# Distributed oscillator: why $f_0=v/(2l)$, and where does $N g_m Z_0/2>1$ come from?

**Question**

I am designing an InP oscillator for about 100 GHz. It has $N$ equally spaced inverting transistors between a gate line and a drain line. Both lines have length $l$, impedance $Z_0$ and phase velocity $v$. The far end of the gate line and the near end of the drain line are terminated in $Z_0$, and the drain output is fed back to the gate input. I was told that the fundamental is $f_0=v/(2l)$ and that a lossless circuit starts if $N g_m Z_0/2>1$.

Why is it not $v/l$, since the signal seems to travel one length $l$ per trip? Why $Z_0/2$ and not $Z_0$? And does it matter that my transistors load the lines at separate points, with short line sections in between?

---

**Answer**

One trip around the loop takes $\tau=l/v$ and inverts the signal. Two trips restore its sign, so the period is $2\tau$. Each transistor drives the drain line in both directions, which puts two impedances $Z_0$ in parallel. Below, two derivations turn these statements into the full result, and a numerical model then answers the question about short sections.

## Circuit and conventions

Let $x$ run from 0 to $l$ along both lines, from the gate input to the gate termination and from the drain termination to the drain output. Transistor $k$ sits at the same coordinate on both lines,

$$x_k=\left(k-\tfrac12\right)\frac{l}{N},\qquad k=1,\dots,N .$$

It senses the gate-line voltage $V_g(x_k,t)$ and injects into the drain line the current

$$i_k(t)=-g_m V_g(x_k,t).$$

Current is counted positive when it flows into the line, so the minus sign expresses the inversion. The transistor capacitances are counted as part of the lines. With inductance $L'$ and capacitance $C'$ per length, including this loading,

$$v=\frac{1}{\sqrt{L'C'}},\qquad Z_0=\sqrt{\frac{L'}{C'}} .$$

The feedback connection has zero electrical length, and the bias elements do not affect the signal. I abbreviate

$$\tau=\frac{l}{v},\qquad G=\frac{N g_m Z_0}{2}.$$

## Derivation 1: follow the waveform in time

**Waves on a line.** Away from the transistors, the line equations

$$\frac{\partial V}{\partial x}=-L'\frac{\partial I}{\partial t},\qquad \frac{\partial I}{\partial x}=-C'\frac{\partial V}{\partial t}$$

have the general solution

$$V=V_++V_-,\qquad I=\frac{V_+-V_-}{Z_0},$$

where $V_+$ depends on $t-x/v$ and $V_-$ on $t+x/v$.

**What one transistor launches.** At an injection point the voltage is continuous and the line current jumps by $i_k$. If $\Delta$ denotes the value just to the right minus the value just to the left, then

$$\Delta V_++\Delta V_-=0,\qquad \Delta V_+-\Delta V_-=Z_0 i_k .$$

Hence $\Delta V_+=Z_0i_k/2$ and $\Delta V_-=-Z_0i_k/2$. A wave of height $Z_0i_k/2$ leaves in each direction. This is the origin of the factor $1/2$.

**The gate line.** Its far end is matched, so it returns no backward wave. If $a(t)$ is the voltage at the gate input, transistor $k$ senses

$$V_g(x_k,t)=a\!\left(t-\frac{x_k}{v}\right).$$

**The drain line.** The backward waves run into the matched end and are absorbed, so no forward wave enters at $x=0$. The forward wave at the output is therefore the sum of the $N$ launched waves, each delayed by its remaining path $l-x_k$:

$$V_+(l,t)=\frac{Z_0}{2}\sum_{k=1}^{N} i_k\!\left(t-\frac{l-x_k}{v}\right)
=-\frac{g_mZ_0}{2}\sum_{k=1}^{N}a\!\left(t-\frac{l-x_k}{v}-\frac{x_k}{v}\right).$$

The coordinate $x_k$ cancels. Every transistor contributes with the same total delay $\tau$, and the contributions add in phase at all frequencies.

**Closing the loop.** The drain output continues into the gate line, which has the same impedance and returns nothing. So $V_+(l,t)=a(t)$, and

$$\boxed{a(t)=-G\,a(t-\tau)} .$$

**Start-up.** Repeating this step $m$ times gives

$$a(t+m\tau)=(-G)^m a(t).$$

A nonzero initial disturbance grows if $G>1$, keeps its size if $G=1$ and decays if $G<1$. Start-up therefore requires $N g_mZ_0/2>1$.

**Frequency.** Split off the growth by writing

$$a(t)=G^{t/\tau}q(t).$$

Inserting this into the loop equation gives $q(t+\tau)=-q(t)$, hence $q(t+2\tau)=q(t)$. So $q$ has a Fourier series in multiples of $1/(2\tau)$, with coefficients

$$c_n=\frac{1}{2\tau}\int_0^{2\tau}q(t)\,e^{-i\pi nt/\tau}\,dt .$$

Shifting the integration variable by $\tau$ and using $q(t+\tau)=-q(t)$ gives $c_n=-(-1)^n c_n$. The coefficients with even $n$ vanish, including the constant one. The remaining frequencies are

$$f=\frac{2m+1}{2\tau},\qquad m=0,1,2,\dots$$

and the lowest is

$$f_0=\frac{1}{2\tau}=\frac{v}{2l}.$$

The frequency $v/l$ belongs to $n=2$, which the inversion excludes.

## Derivation 2: natural frequencies of one joined line

This route does not follow a signal around the loop. It treats the closed circuit as a boundary-value problem and asks for which complex $s$ a voltage proportional to $e^{st}$ can exist without an external source.

**One line of length $2l$.** The drain output is joined to the gate input, so the two lines form one uniform line with coordinate $y$ from 0 to $2l$. The drain line occupies $0<y<l$ and the gate line $l<y<2l$. Transistor $j$ injects at $y=x_j$ and senses at $y=l+x_j$.

**Field equation.** With the time factor $e^{st}$,

$$\frac{dV}{dy}=-sL'I,\qquad \frac{dI}{dy}=-sC'V+\sum_j i_j\,\delta(y-x_j).$$

Eliminating $I$ and using $L'=Z_0/v$ gives

$$\frac{d^2V}{dy^2}-\frac{s^2}{v^2}V=-\frac{sZ_0}{v}\sum_j i_j\,\delta(y-x_j).$$

The terminations require $V=-Z_0I$ at $y=0$ and $V=Z_0I$ at $y=2l$, or

$$\frac{dV}{dy}=\frac{s}{v}V\ \text{ at } y=0,\qquad \frac{dV}{dy}=-\frac{s}{v}V\ \text{ at } y=2l .$$

**Solution for given currents.** For $s\neq0$ the solution is

$$V(y)=\frac{Z_0}{2}\sum_j i_j\,e^{-s|y-x_j|/v}.$$

Each term solves the source-free equation away from $x_j$ and meets both end conditions. Its slope jumps at $x_j$ by $-2(s/v)(Z_0i_j/2)=-sZ_0i_j/v$, as the source demands. The solution is unique, because the end conditions exclude both source-free solutions $e^{\pm sy/v}$. At $s=0$ the line is a single node connected to two resistors $Z_0$ in parallel, and the formula gives the correct voltage there too.

**Equations for the gate voltages.** Let $U_k=V(l+x_k)$ and insert $i_j=-g_mU_j$. Since $l+x_k-x_j>0$ for every pair, the absolute value can be dropped:

$$U_k=-\frac{g_mZ_0}{2}\,e^{-s\tau}\sum_{j=1}^{N}e^{-sx_k/v}\,e^{+sx_j/v}\,U_j .$$

If all $U_j$ vanish, so do all currents and the whole voltage. A natural oscillation therefore needs a nonzero vector $U$.

**The determinant.** The matrix on the right is a column $p_k=e^{-sx_k/v}$ times a row $r_j=e^{sx_j/v}$, multiplied by a number. For such a matrix the determinant lemma $\det(1+\alpha\,p\,r^{T})=1+\alpha\,r^{T}p$ applies. Here

$$r^{T}p=\sum_{j=1}^{N}e^{sx_j/v}e^{-sx_j/v}=N .$$

The condition for a nonzero $U$ becomes

$$\boxed{1+\frac{N g_mZ_0}{2}\,e^{-s\tau}=0}.$$

**Its roots.** From $e^{s\tau}=-G$ follow

$$s_m=\frac{\ln G+i\pi(2m+1)}{\tau},\qquad m=0,\pm1,\pm2,\dots$$

The real part is positive if and only if $G>1$, which is the start-up condition. The smallest nonzero frequency is

$$f_0=\frac{|\operatorname{Im}s_0|}{2\pi}=\frac{1}{2\tau}=\frac{v}{2l}.$$

All roots share the growth rate $\ln G/\tau$. The lossless linear model thus fixes the set of frequencies and names $f_0$ as the lowest, but it does not favour $f_0$ over its odd multiples.

## What each route assumes

Both routes use these premises:

- The lines are uniform, lossless and free of dispersion, with equal $v$ and equal $Z_0$.
- Both terminations equal $Z_0$ at every frequency considered.
- The transistors are identical, linear and free of internal delay, and they have no feedback from drain to gate.
- The transistor capacitances are spread evenly along the lines.

**Derivation 1** also uses the splitting into forward and backward waves. It needs the absence of reflections at the junction and at the gate termination, because these allow the loop to be described by one function $a(t)$. It places no condition on the shape of the initial waveform beyond the existence of the Fourier coefficients.

**Derivation 2** assumes solutions proportional to $e^{st}$ and uses the matched ends as boundary conditions. It does not need a chosen place where the loop is opened. The determinant reduces to one term because each transistor has the same coordinate on both lines, so that the exponentials in $r^Tp$ cancel.

Neither route uses the equal spacing. Any positions $0<x_k<l$ give the same result if they are the same on both lines.

## A model near 100 GHz on InP

**The bare line.** Take coplanar lines of infinitely thin metal on an InP half-space with air above, in the quasi-static limit. With air on both sides, mirror symmetry makes the normal electric field vanish in the gaps. The same potential therefore remains a solution when the lower half is filled with InP. Half of the capacitance is then multiplied by $\varepsilon_r$ and the inductance is unchanged, so

$$\varepsilon_{\rm eff}=\frac{1+\varepsilon_r}{2},\qquad v_u=\frac{c}{\sqrt{\varepsilon_{\rm eff}}}.$$

I use the static dielectric constant $\varepsilon_r=$ 12.34 (300 K, compiled value, Rakita 2019) as the permittivity at the oscillation frequency. This gives $v_u=$ 1.16 × 10⁸ m/s.

**The loading.** The model has $N=4$ sections of length $d=$ 110 μm, so $l=$ 440 μm. The bare impedance is an assumed $Z_u=$ 70 Ω. Each transistor places an assumed capacitance $C_t=$ 10 fF on the gate line, and the drain line is padded to carry the same amount. Spreading this capacitance over the section gives

$$L'=\frac{Z_u}{v_u},\qquad C'=\frac{1}{Z_uv_u}+\frac{C_t}{d}.$$

With an assumed $g_m=$ 15 mA/V, the formulas above yield:

| Quantity | Value |
|---|---|
| Loaded velocity $v$ | 8.80 × 10⁷ m/s |
| Loaded impedance $Z_0$ | 53.1 Ω |
| Trip time $\tau$ | 5.00 ps |
| Fundamental $f_0=v/(2l)$ | 100.0 GHz |
| Threshold $g_m=2/(NZ_0)$ | 9.42 mA/V |
| Loop factor $G$ | 1.59 |
| Amplitude growth per period, $G^2$ | 2.54 |

The loop factor exceeds 1, so the model starts.

## Are the sections short enough?

Now drop the premise of spread capacitance and place each $C_t$ at the centre of its section. The nodes are then joined by bare line pieces of length $d$, with phase $\varphi=\omega d/v_u$. For a time factor $e^{i\omega t}$, the current balance at node $n$ with injected current $i_n$ is

$$\left(i\omega C_t-\frac{2i\cot\varphi}{Z_u}\right)V_n+\frac{i}{Z_u\sin\varphi}\left(V_{n+1}+V_{n-1}\right)=i_n .$$

Without injection, a wave $V_n\propto e^{-i\theta n}$ requires

$$\cos\theta=\cos\varphi-\frac{\omega C_tZ_u}{2}\sin\varphi .$$

For a current $i_0$ at node 0 and ends that absorb this wave, set $V_n=A\,e^{-i\theta|n|}$. The balance at node 0 then gives

$$A=\frac{Z_n}{2}\,i_0,\qquad Z_n=Z_u\frac{\sin\varphi}{\sin\theta}.$$

This has the form of the solution in Derivation 2, with $Z_0$ replaced by $Z_n$ and the phase per section equal to $\theta$. Each transistor senses $N$ nodes beyond its injection point. The same determinant therefore gives, for a sustained oscillation,

$$1+\frac{N g_mZ_n}{2}e^{-iN\theta}=0 .$$

The lowest solution has $N\theta=\pi$ and $N g_mZ_n/2=1$. Solving $\cos\theta=\cos(\pi/N)$ for the frequency gives 99.55 GHz, which is 0.48 % below $v/(2l)$. The impedance is $Z_n=$ 55.3 Ω and the threshold of this fundamental mode is $g_m=$ 9.04 mA/V, which is 4.0 % below the value for spread capacitance.

The condition also has a solution with $N\theta=3\pi$. If the ends absorb the wave at this frequency too, the mode lies at 280 GHz, with $Z_n=$ 98.6 Ω and the threshold $g_m=$ 5.07 mA/V. To see that it grows above this threshold, differentiate the logarithm of the condition:

$$\frac{d\omega}{dg_m}=-\frac{1}{g_m}\left(\frac{d\ln Z_n}{d\omega}-iN\frac{d\theta}{d\omega}\right)^{-1}.$$

Since $d\theta/d\omega>0$ at this mode, the imaginary part of $\omega$ becomes negative when $g_m$ rises, and $e^{i\omega t}$ grows. The circuit therefore starts at a smaller $g_m$ than the fundamental mode needs.

Frequency $f=\omega/(2\pi)$ is the variable against which the plot shows the transconductance that satisfies $N g_mZ_n/2=1$, with $N=4$, $d=$ 110 μm, $Z_u=$ 70 Ω and $C_t=$ 10 fF held fixed. Only at the two marked frequencies is the phase condition also met, so only there is the curve the threshold of a mode. It lies close to the value for spread capacitance at the fundamental and far below it at the mode with $N\theta=3\pi$.

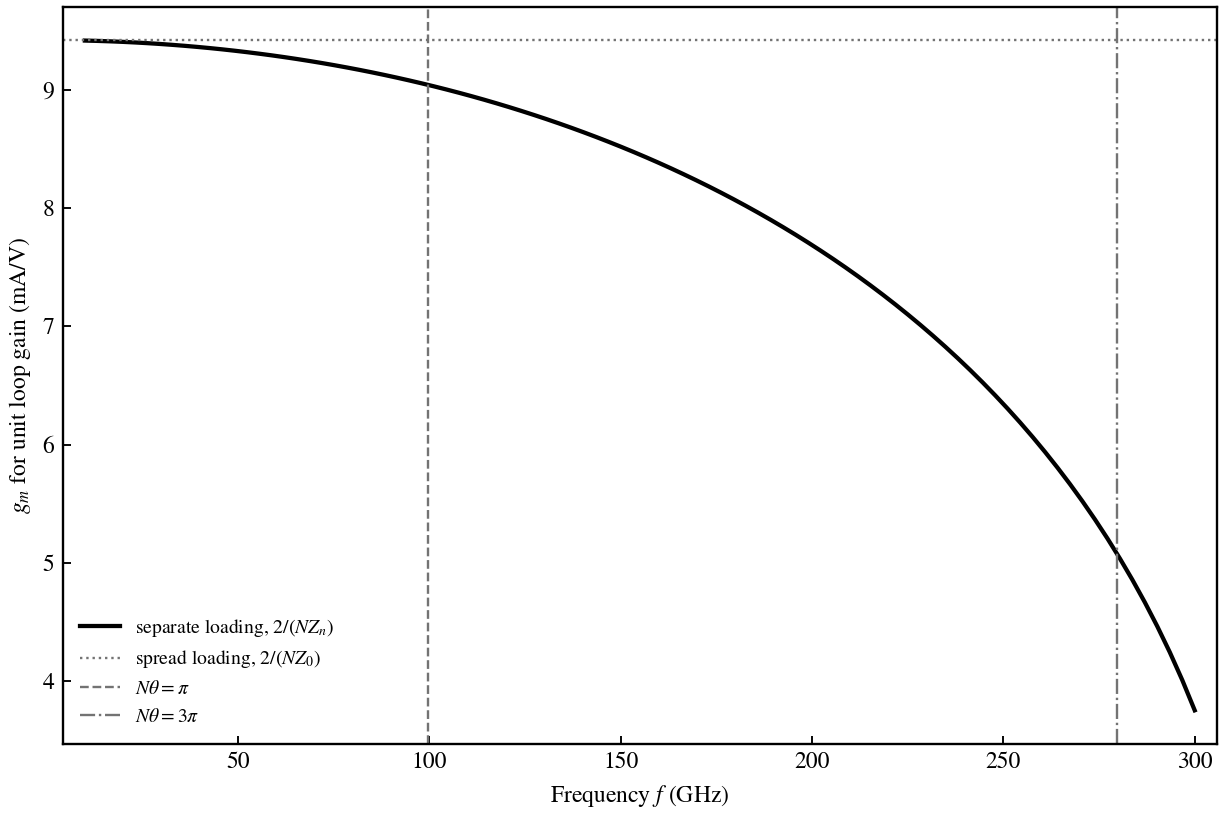

For this model, then, the separate loading points shift the fundamental by less than one percent and lower the threshold of the fundamental mode by less than five percent. The sections are short enough for $f_0=v/(2l)$ and, for the fundamental mode alone, $N g_mZ_0/2>1$ to hold within these margins. They are not short enough for $N g_mZ_0/2>1$ to be the start-up condition of the whole circuit, because the mode with $N\theta=3\pi$ starts below that threshold.